# Margin comments on centroid TST: the assumption of a parabolic barrier

**Beside the definition.** The centroid rate is $k=\kappa\,\dfrac{k_BT}{h}\dfrac{e^{-\beta V_0}}{Q_R}$, with $Q_R$ the quantum reactant partition function, $\beta=1/k_BT$ and the path centroid held at the barrier top $x=0$. Put $u=\beta\hbar\omega_b$ and $\nu_n=2\pi n/(\beta\hbar)$.

**Beside "integrate out the modes".** Parabolicity enters here. For $V=V_0-\tfrac12m\omega_b^2x^2$ the action is a sum of squares, so the modes separate. Relative to a free particle, the pair $\pm n$ contributes $\nu_n^2/(\nu_n^2-\omega_b^2)$, and

$$\kappa_0=\prod_{n\ge1}\frac{\nu_n^2}{\nu_n^2-\omega_b^2}=\frac{u/2}{\sin(u/2)},\qquad u<2\pi .$$

The condition $u<2\pi$ means $T>T_c=\hbar\omega_b/(2\pi k_B)$.

**Beside "parabolic".** Replace the parabola by a barrier of finite height with the same curvature at the top:

$$V=V_0\,\mathrm{sech}^2\frac xa=V_0\left(1-\frac{x^2}{a^2}+\frac{2x^4}{3a^4}-\dots\right),\qquad m\omega_b^2=\frac{2V_0}{a^2}.$$

The quartic term couples the modes. To first order it multiplies $\kappa_0$ by $1-\beta\frac{2V_0}{3a^4}\langle x^4\rangle$. The average is Gaussian, so $\langle x^4\rangle=3\sigma^4$, with

$$\sigma^2=\frac{2}{\beta m}\sum_{n\ge1}\frac1{\nu_n^2-\omega_b^2}=\frac{G}{\beta m\omega_b^2},\qquad G=1-\frac u2\cot\frac u2 .$$

Since $\sigma^2/a^2=G/(2\beta V_0)$, the relative correction is

$$\boxed{\delta_{\rm c}=-\frac{G^2}{2\beta V_0}}$$

At fixed $u$, the sextic term and the square of the quartic term enter at order $(\beta V_0)^{-2}$. As $u\to2\pi$, $G$ diverges, and the expansion breaks down.

**Beside "exact".** For the parabola, $\kappa_0$ is also the exact factor. For the sech² barrier, the exact transmission probability is

$$P(E)=\frac{\sinh^2(\pi d\sqrt{E/V_0})}{\sinh^2(\pi d\sqrt{E/V_0})+\cosh^2\!\big(\pi\sqrt{d^2-1/4}\big)},\qquad d=\frac{2V_0}{\hbar\omega_b}.$$

Up to exponentially small terms, $P=1/(1+e^{-2\pi s/\hbar\omega_b})$, where to first order in $1/V_0$

$$E-V_0=s+\frac{s^2-\hbar^2\omega_b^2/4}{4V_0}.$$

Insert this in $\kappa=\int dE\,P'(E)\,e^{-\beta(E-V_0)}$. The mean of $s^2$ is $\kappa_0''(\beta)/\kappa_0$, which gives

$$\delta_{\rm exact}=\frac{G(1-G)}{2\beta V_0}=\delta_{\rm c}+\frac{G}{2\beta V_0}.$$

Thus the first anharmonic term already separates centroid TST from the exact rate.

**Beside the numbers.** Model the hydrogen transfer OH + H₂ → H₂O + H in a process gas at 400 K by this one-dimensional barrier, with assumed height $V_0=$ 0.25 eV and assumed barrier wavenumber $\omega_b/(2\pi c)=$ 1000 cm⁻¹.

| Quantity | Model value |
|---|---|
| $T_c$ | 229 K |
| $u$ | 3.60 |
| $\beta V_0$ | 7.25 |
| $\kappa_0$ | 1.85 |
| $\delta_{\rm c}$ | −13.8 % |
| $\kappa_0(1+\delta_{\rm c})$ | 1.59 |
| $\delta_{\rm exact}$ | −4.07 % |
| $\kappa_0(1+\delta_{\rm exact})$ | 1.77 |

Both first-order corrections lower $\kappa$ here, and the centroid correction is the larger in magnitude.

The centroid correction $\delta_{\rm c}$ is compared with the exact first-order correction $\delta_{\rm exact}$ as the temperature varies, with $V_0=$ 0.25 eV and $\omega_b/(2\pi c)=$ 1000 cm⁻¹ held fixed. Throughout the plotted range $\delta_{\rm c}$ is negative, whereas $\delta_{\rm exact}$ changes sign at $T=2T_c=$ 458 K, where $G=1$. Above this temperature the two corrections therefore have opposite signs.

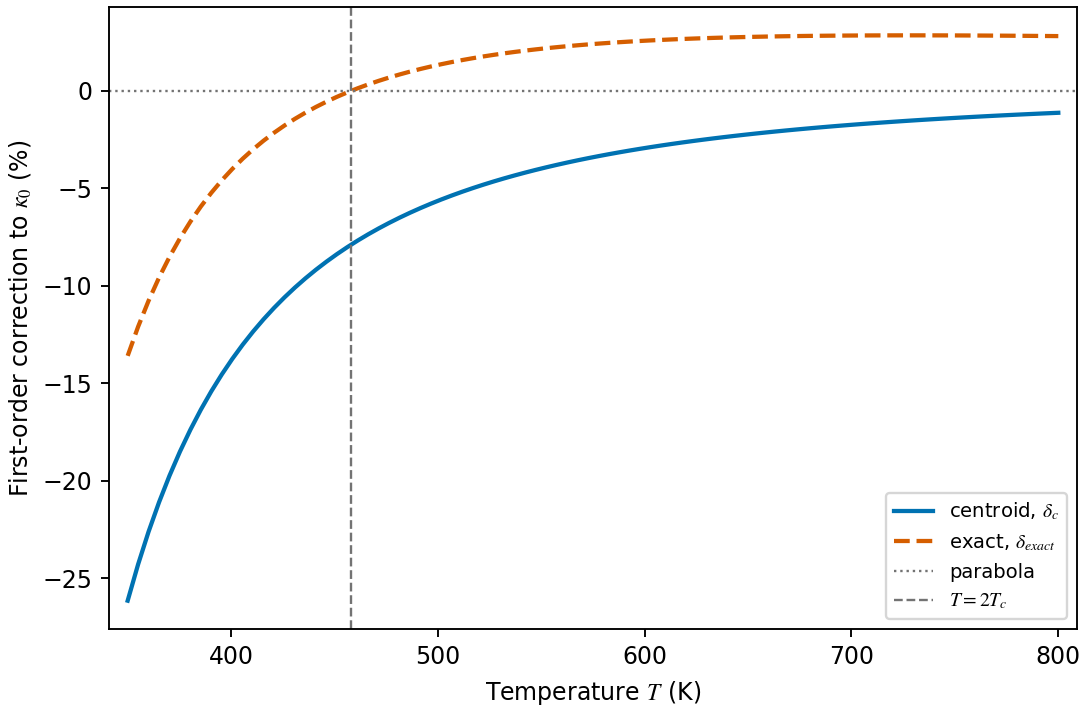

